Question: When does a wide capacitive discharge start to heat inductively?

I have a parallel-plate oxygen discharge driven at 100 MHz. The electron density is 3 × 10¹⁷ m⁻³ and the plates have a radius of 15 cm. How does the plasma change the radial wavelength between the plates, and at what skin depth does the radial current take over the heating? I would like a derivation from Maxwell's equations, with the approximations visible.

Answer

Short version. Let δ = c/ωpe be the collisionless skin depth, d the half-thickness of the plasma and s the thickness of each sheath. The radial wavenumber of the symmetric mode is

k² ≈ k0² [1 + (δ/s) tanh(d/δ)], with k0 = ω/c.

In a wide reactor with kR ≪ 1, inductive heating is small compared with capacitive heating if and only if δ ≫ 0.45 √(dR).

1. Premises and conventions

• The plasma fills |z| < d with uniform electron density n. The sheaths, d < |z| < d+s, are vacuum layers of fixed thickness. Perfectly conducting plates stand at z = ±(d+s).

• All fields vary as exp(iωt) and are axisymmetric. The drive is symmetric about the midplane, so that Ez and Hφ are even in z and Er is odd. I keep one mode of this symmetry, regular at r = 0.

• Ions are immobile. Electrons obey the cold, linear momentum equation me(iω + ν)u = −eE, with a uniform collision frequency ν ≪ ω.

• The frequency is low compared with the plasma frequency: ω ≪ ωpe, where ωpe² = ne²/(ε0 me).

• "Capacitive" heating means ohmic power delivered by Ez in the plasma slab, and "inductive" heating means ohmic power delivered there by Er. Section 4 justifies the second name. No other heating is included.

The electron current −neu = σE gives the conductivity

σ = ε0 ωpe²/(ν + iω).

For the fields I set ν = 0. The relative permittivity of the plasma is then

κ = 1 + σ/(iωε0) = 1 − ωpe²/ω²,

which is negative. In the sheaths κ = 1.

2. The fields and the mode condition

For components Hφ, Er and Ez, Maxwell's equations read

−∂Hφ/∂z = iωε0κ Er
(1/r) ∂(r Hφ)/∂r = iωε0κ Ez
∂Er/∂z − ∂Ez/∂r = −iωμ0 Hφ.

Try Hφ = J1(kr) f(z). Since (1/r) d[r J1(kr)]/dr = k J0(kr), the first two equations give

Er = −J1(kr) f′(z)/(iωε0κ)
Ez = k J0(kr) f(z)/(iωε0κ).

Put these into the third equation and use dJ0(kr)/dr = −k J1(kr). Every term contains J1(kr), and what remains is

f″ = (k² − κk0²) f.

In the plasma, f must be even:

f = A cosh(pz)/cosh(pd), with p² = k² − k0² + 1/δ².

Here I used κk0² = k0² − ωpe²/c² = k0² − 1/δ².

In the upper sheath, Er must vanish on the plate, so f′(d+s) = 0:

f = A cosh[q(d+s−z)]/cosh(qs), with q² = k² − k0².

The common factor A makes Hφ continuous at z = d. The tangential field Er must also be continuous there, so f′/κ must match. The two sides are

plasma: A p tanh(pd)/κ
sheath: −A q tanh(qs).

With κ = −|κ| the mode condition becomes

q tanh(qs) = (p/|κ|) tanh(pd).   (1)

A real solution q exists. At q = 0 the left side is zero and the right side is positive. For large q the ratio of left to right tends to |κ|, which exceeds 1 because ω ≪ ωpe. The two sides therefore cross at a real q, and there k > k0: the wave is slower than light in vacuum.

3. The wavelength

Three approximations simplify (1).

(a) Since ω²/ωpe² = k0²δ² ≪ 1, we have 1/|κ| = k0²δ²/(1 − k0²δ²) ≈ k0²δ².

(b) For qs ≪ 1, q tanh(qs) ≈ q²s.

(c) For qδ ≪ 1, p ≈ 1/δ.

Equation (1) becomes q²s = k0²δ tanh(d/δ). Because q² = k² − k0²,

k² = k0² [1 + (δ/s) tanh(d/δ)].   (2)

The solution turns assumptions (b) and (c) into conditions on the inputs:

(qs)² = k0² s δ tanh(d/δ) ≪ 1
(qδ)² = k0² (δ³/s) tanh(d/δ) ≪ 1.

They also make kδ small, since k²δ² = k0²δ² + q²δ².

Equation (2) can be checked by integrating the third Maxwell equation from the midplane to the upper plate. Er vanishes at both ends, so

d/dr ∫ Ez dz = iωμ0 ∫ Hφ dz.

On the right, the sheath contributes s and the plasma contributes δ tanh(d/δ), both times A J1(kr). On the left, the sheath voltage is s k J0(kr) A/(iωε0). The plasma voltage is smaller by the factor δ tanh(d/δ)/(s|κ|), which is about (qδ)² and can be dropped. Differentiation then gives k²s = k0²[s + δ tanh(d/δ)], which is (2) again. Magnetic flux fills the sheath and part of the plasma, while the voltage drops across the sheath. That mismatch slows the wave.

With λ = 2π/k and λ0 = 2π/k0, the two limits are

δ ≫ d:  λ → λ0/√(1 + d/s)
δ ≪ d:  λ → λ0/√(1 + δ/s).

The second is the high-density limit. At fixed s, a further rise in density shrinks δ and brings λ back towards λ0.

Every Ez in the mode carries the factor J0(kr), so the voltage between the plates at radius r is J0(kr) times its value on the axis. This is the standing-wave effect.

4. Why a radial current appears, and why it is inductive

By Ampère's law, the total axial current through a disc of radius r at height z is 2πr Hφ(r,z). Compare the midplane with the plasma edge:

Hφ(r,0)/Hφ(r,d) = 1/cosh(pd) ≈ 1/cosh(d/δ).

This is the fraction of the sheath current that crosses the midplane inside radius r. Total current is conserved, so the remaining fraction, 1 − 1/cosh(d/δ), passes radially through the cylinder of radius r between z = 0 and z = d. Per unit circumference this radial current is proportional to J1(kr), which is kr/2 for small kr. It therefore grows linearly with radius. When δ ≪ d, nearly all the current takes this route, within a layer of order δ below each sheath.

The driving field is inductive in the following sense. In the plasma, the terms ∂Ez/∂r and ∂Er/∂z of Faraday's law have the ratio k²/p² ≈ k²δ² ≪ 1. Dropping the smaller one leaves

Er(r,z) ≈ −iωμ0 ∫ Hφ(r,z′) dz′, from 0 to z.

Thus Er is the field induced by the changing magnetic flux between the midplane and height z.

5. The two heating rates

To lowest order in ν/ω, the collisionless fields may be used in the time-averaged power density ½ Re σ (|Er|² + |Ez|²), where

Re σ = ε0 ωpe² ν/(ω² + ν²).

This factor is uniform, so it cancels from the ratio of the two powers. So do A and |κ|. What remains is

|Er|² ∝ p² J1²(kr) sinh²(pz)
|Ez|² ∝ k² J0²(kr) cosh²(pz).

The integrals over the thickness, from −d to d, are

∫ sinh²(pz) dz = sinh(2pd)/(2p) − d
∫ cosh²(pz) dz = sinh(2pd)/(2p) + d.

Define x = pd ≈ d/δ and

T(x) = (sinh 2x − 2x)/(sinh 2x + 2x).

The local ratio of inductive to capacitive power per unit plate area is then

Wr/Wz = [J1(kr)/(kδ J0(kr))]² T(d/δ).   (3)

For kr ≪ 1 this is r²T/(4δ²). It vanishes on the axis and grows as r².

For the whole reactor, integrate both powers over the disc. With u = kR, the standard Bessel integrals are

∫ J0²(kr) r dr = (R²/2)[J0²(u) + J1²(u)]
∫ J1²(kr) r dr = (R²/2)[J0²(u) + J1²(u) − 2J0(u)J1(u)/u],

both from 0 to R. They can be verified by differentiating with respect to R, using J0′ = −J1 and J1′ = J0 − J1/u. The ratio of total powers is

ρ = G(kR) T(d/δ)/(kδ)²   (4)

G(u) = 1 − 2J0(u)J1(u)/{u[J0²(u) + J1²(u)]}.

For kR ≪ 1, J0 ≈ 1 and J1 ≈ kr/2. The second integral becomes k²R⁴/16 and the first R²/2, so that G ≈ k²R²/8. The wavenumber cancels:

ρ ≈ R² T(d/δ)/(8δ²).   (5)

In the same limit Wr ∝ r², and the inductive power inside radius r is proportional to r⁴. Half of it is therefore absorbed outside r = 0.841 R. This is the edge peaking.

6. The transition criterion

Write g = sinh(2x)/(2x), so that T = (g − 1)/(g + 1). The series g = 1 + 2x²/3 + 2x⁴/15 + … gives T ≈ x²/3 for small x. With x = d/δ, equation (5) becomes

ρ ≈ R²d²/(24δ⁴) = (δc/δ)⁴, with δc = √(dR)/24^(1/4) = 0.45 √(dR).   (6)

It remains to show that δ ≫ δc is both sufficient and necessary for small ρ, within kR ≪ 1.

Sufficient. T is smaller than x²/3 for every x > 0. To see this, compare the power series of g − 1 with that of (x²/3)(g + 1). The x² terms agree. For each m ≥ 2, the coefficient of x^(2m) in the first series is 12/[2m(2m+1)] times that in the second, and this factor is below 1. Equation (5) therefore gives ρ < (δc/δ)⁴, and ρ is small when δ ≫ δc.

Necessary, for R ≫ d. The series of g has positive coefficients, so g and T increase with x.

• If δ ≤ d, then x ≥ 1 and ρ ≥ T(1) R²/(8d²), which is large when R ≫ d. Small ρ thus requires δ > d.

• If δ > d, then x < 1. Here g − 1 > 2x²/3 and g + 1 < 1 + sinh(2)/2, so ρ > 0.711 (δc/δ)⁴. Small ρ then requires δ ≫ δc.

Since δ² is proportional to 1/n, ρ grows as n² while δ ≫ d, and as n once δ ≪ d, where T → 1. Setting δ = δc gives the transition density

nc = √24 ε0 me c²/(e² d R).   (7)

Under the premises of (6), neither the frequency nor the sheath thickness enters nc. Both enter the wavelength (2), together with δ and d.

7. Numbers for your oxygen discharge

The gas enters this model through the electron density, because ν cancels from the power ratio. I assume a pressure low enough for ν ≪ ω. You gave no axial dimensions, so I use an assumed plasma half-thickness d = 1.5 cm and an assumed sheath thickness s = 1 mm. The results below belong to this model reactor.

Skin depth. The plasma frequency is ωpe = 3.09 × 10¹⁰ s⁻¹, against ω = 6.28 × 10⁸ s⁻¹. This gives δ = 9.70 mm and d/δ = 1.55.

Wavelength. In vacuum λ0 = 3.00 m. Equation (2) gives k = 6.58 m⁻¹ and λ = 0.955 m. A numerical root of the full condition (1) gives λ = 0.954 m. The small parameters are qs = 0.0062 and qδ = 0.061.

Standing wave. Here kR = 0.987, which is not small, so I use the Bessel forms (3) and (4) below. The voltage at the edge is J0(kR) = 0.771 times the voltage on the axis.

Radial current. A fraction 0.408 of the sheath current crosses the midplane within any given radius. The remaining fraction, 0.592, flows radially.

Heating. The critical skin depth from (6) is δc = 21.4 mm, larger than the actual δ, so the condition for weak inductive heating fails. Equation (4) gives

ρ = 18.2,

so most of the ohmic power in the slab is inductive. At the plate edge the local ratio (3) is 44.0. The first maximum of J1 lies at kr = 1.84, beyond the edge, so the inductive power per unit area rises all the way out to R. The total ohmic power per unit area at the edge is 26.7 times that on the axis, although the voltage is lower there.

Transition density. Equation (7) gives nc = 6.15 × 10¹⁶ m⁻³. Solving ρ = 1 with the Bessel form (4), and with k recalculated from (2) at each density, gives 6.01 × 10¹⁶ m⁻³. Your density lies above both values: with the assumed d and s, the discharge is on the inductive side of the transition.

The power ratio ρ is plotted against electron density, from the Bessel form (4) and from the estimate (6), with R = 15 cm, d = 1.5 cm, s = 1 mm and a frequency of 100 MHz held fixed. The two curves cross ρ = 1 at nearly the same density. Far above it, (4) rises more slowly than (6), because T levels off at 1 once the skin depth is smaller than d.

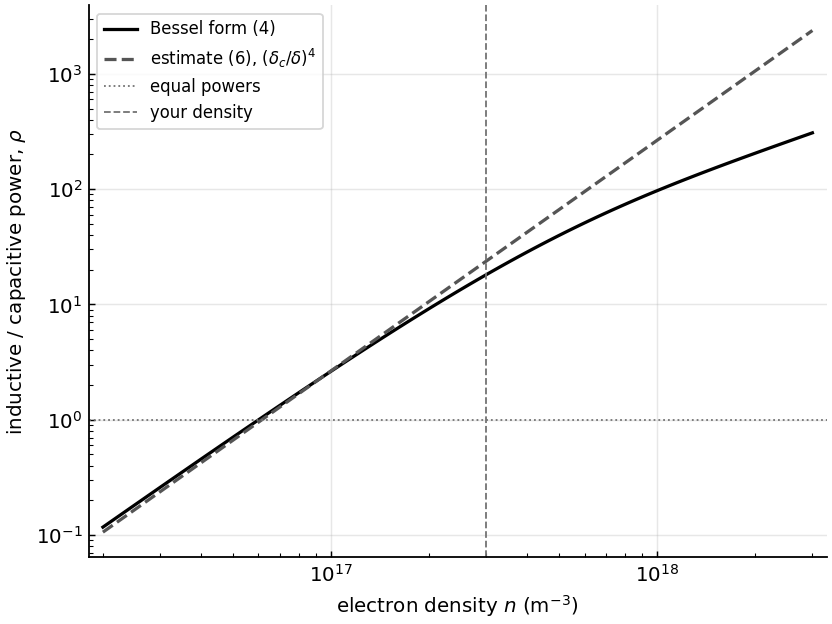

